## Double gate with twice the mid-body density at its surfaces

**Problem.** An undoped germanium body of thickness $t=$ 15 nm lies between two equal gates at $T=$ 300 K. Each insulator has an equivalent oxide thickness $t_{ox}=$ 1 nm. Find the gate bias and charge at which the surface electron density is twice the mid-body density $n_0$. Compare them with the general gate-voltage equation.

**Premises.** The channel is long, so the potential $\psi$ depends on the transverse coordinate $x$ alone, with $x=0$ at mid-body. Electrons are the only charge, with $n=n_i e^{q(\psi-V)/kT}$, $q>0$ and $V$ constant across the body. The oxides carry no charge, and their gate sides are at potential $V_g-\Delta\phi$. $Q$ is the magnitude of the total electron charge per gate area.

**Data.** The body has relative permittivity 16.2 (compiled value, Ioffe Institute). The equivalent oxide has an assumed relative permittivity of 3.9, and the assumed intrinsic density is $n_i=$ 2 × 10¹³ $\mathrm{cm^{-3}}$. The absolute permittivities are $\varepsilon$ and $\varepsilon_{ox}$, and $r=\varepsilon t_{ox}/(\varepsilon_{ox}t)=$ 0.277.

### 1. Closed solution of the model

Let $u=q[\psi(x)-\psi(0)]/kT$. Poisson's equation is $u''=(q^2n_0/\varepsilon kT)\,e^u$. Multiplying by $2u'$ and integrating from mid-body, where $u=u'=0$, gives

$$u'^2=\frac{2q^2n_0}{\varepsilon kT}\,(e^u-1).$$

At the surface $e^u=2$. Separating variables, with $s=\sqrt{e^u-1}$,

$$\frac t2\sqrt{\frac{2q^2n_0}{\varepsilon kT}}=\int_0^{\ln2}\frac{du}{\sqrt{e^u-1}}=\int_0^1\frac{2\,ds}{1+s^2}=\frac\pi2 .$$

Hence

$$n_0=\frac{\pi^2\varepsilon kT}{2q^2t^2},\qquad u'(t/2)=\frac{\pi}{t}.$$

Gauss's law at both surfaces gives

$$Q=2\varepsilon\,\frac{kT}{q}\,\frac{\pi}{t}=\frac{2\pi\varepsilon kT}{qt}.$$

Each oxide drops $(Q/2)\,t_{ox}/\varepsilon_{ox}=\pi r\,kT/q$. Adding the mid-body potential, the body drop and the oxide drop,

$$V_g-\Delta\phi-V=\frac{kT}{q}\left[\ln\frac{n_0}{n_i}+\ln2+\pi r\right].$$

The mid-body density is $n_0=$ 5.08 × 10¹⁷ $\mathrm{cm^{-3}}$.

### 2. General statement

For any bias, the symmetric solution of Poisson's equation is

$$\psi=V-\frac{2kT}{q}\ln\left[\frac{t}{2b}\sqrt{\frac{q^2n_i}{2\varepsilon kT}}\,\cos\frac{2bx}{t}\right],\qquad 0<b<\frac\pi2 .$$

Its surface slope is $(4kT/qt)\,b\tan b$. Continuity of displacement at the oxide then gives

$$\frac{q(V_g-\Delta\phi-V)}{2kT}=\ln\left[\frac2t\sqrt{\frac{2\varepsilon kT}{q^2n_i}}\right]+\ln b-\ln\cos b+2rb\tan b,$$

$$Q=\frac{8\varepsilon kT}{qt}\,b\tan b .$$

The right side of the voltage equation has derivative $1/b+\tan b+2r(\tan b+b\sec^2b)>0$ and runs from $-\infty$ to $+\infty$. Each bias therefore fixes one $b$.

### 3. Comparison

The general density ratio, surface to mid-body, is $1/\cos^2b$. Setting it to 2 gives $b=\pi/4$. Then $b\tan b=\pi/4$ reproduces the model's $Q$, and

$$2\ln\left[\frac{\pi}{2t}\sqrt{\frac{2\varepsilon kT}{q^2n_i}}\right]=\ln\frac{n_0}{n_i},\qquad -2\ln\cos\frac\pi4=\ln2$$

reproduce its voltage.

For the numerical comparison, the model's bias is inserted into the general equation, which is solved for $b$:

| Quantity | Model | General equation |
|---|---:|---:|
| $V_g-\Delta\phi-V$ (V) | 0.3026 | 0.3026 |
| $b$ | 0.78540 | 0.78540 |
| $Q$ ($\mathrm{C/m^2}$) | 0.001553 | 0.001553 |

The voltage in the last column is the general equation evaluated at $b=\pi/4$. **The closed model is the point $b=\pi/4$ of the general solution.**

Where does the closed model lie on the general charge–bias curve? The plot shows $Q$ on a logarithmic scale against $V_g-\Delta\phi-V$, with $t=$ 15 nm, $t_{ox}=$ 1 nm, $T=$ 300 K and $n_i=$ 2 × 10¹³ $\mathrm{cm^{-3}}$ held fixed. The model's point falls on the curve at the bend where the steep rise at low bias gives way to slower growth.

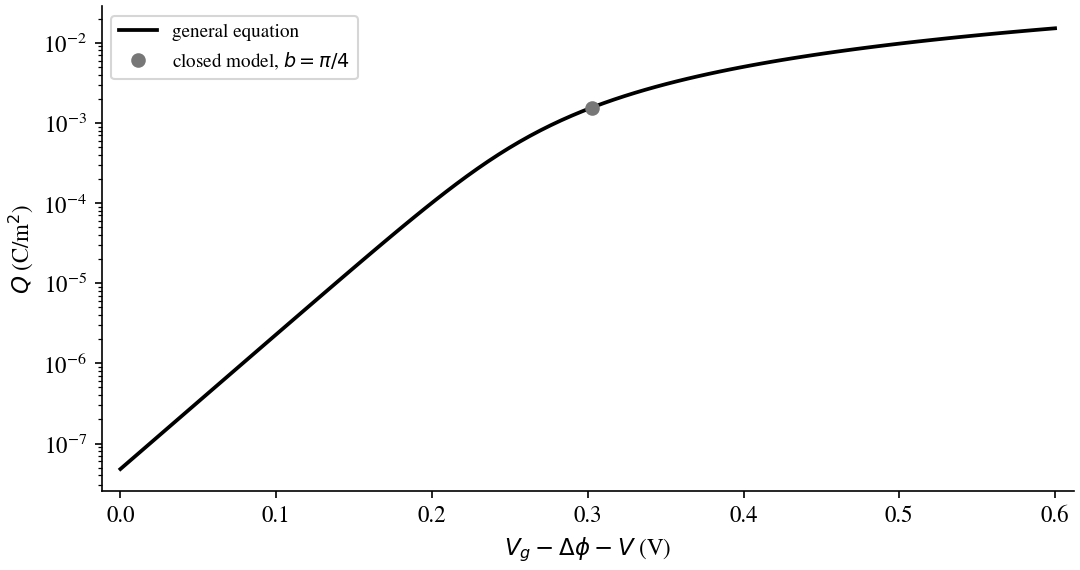

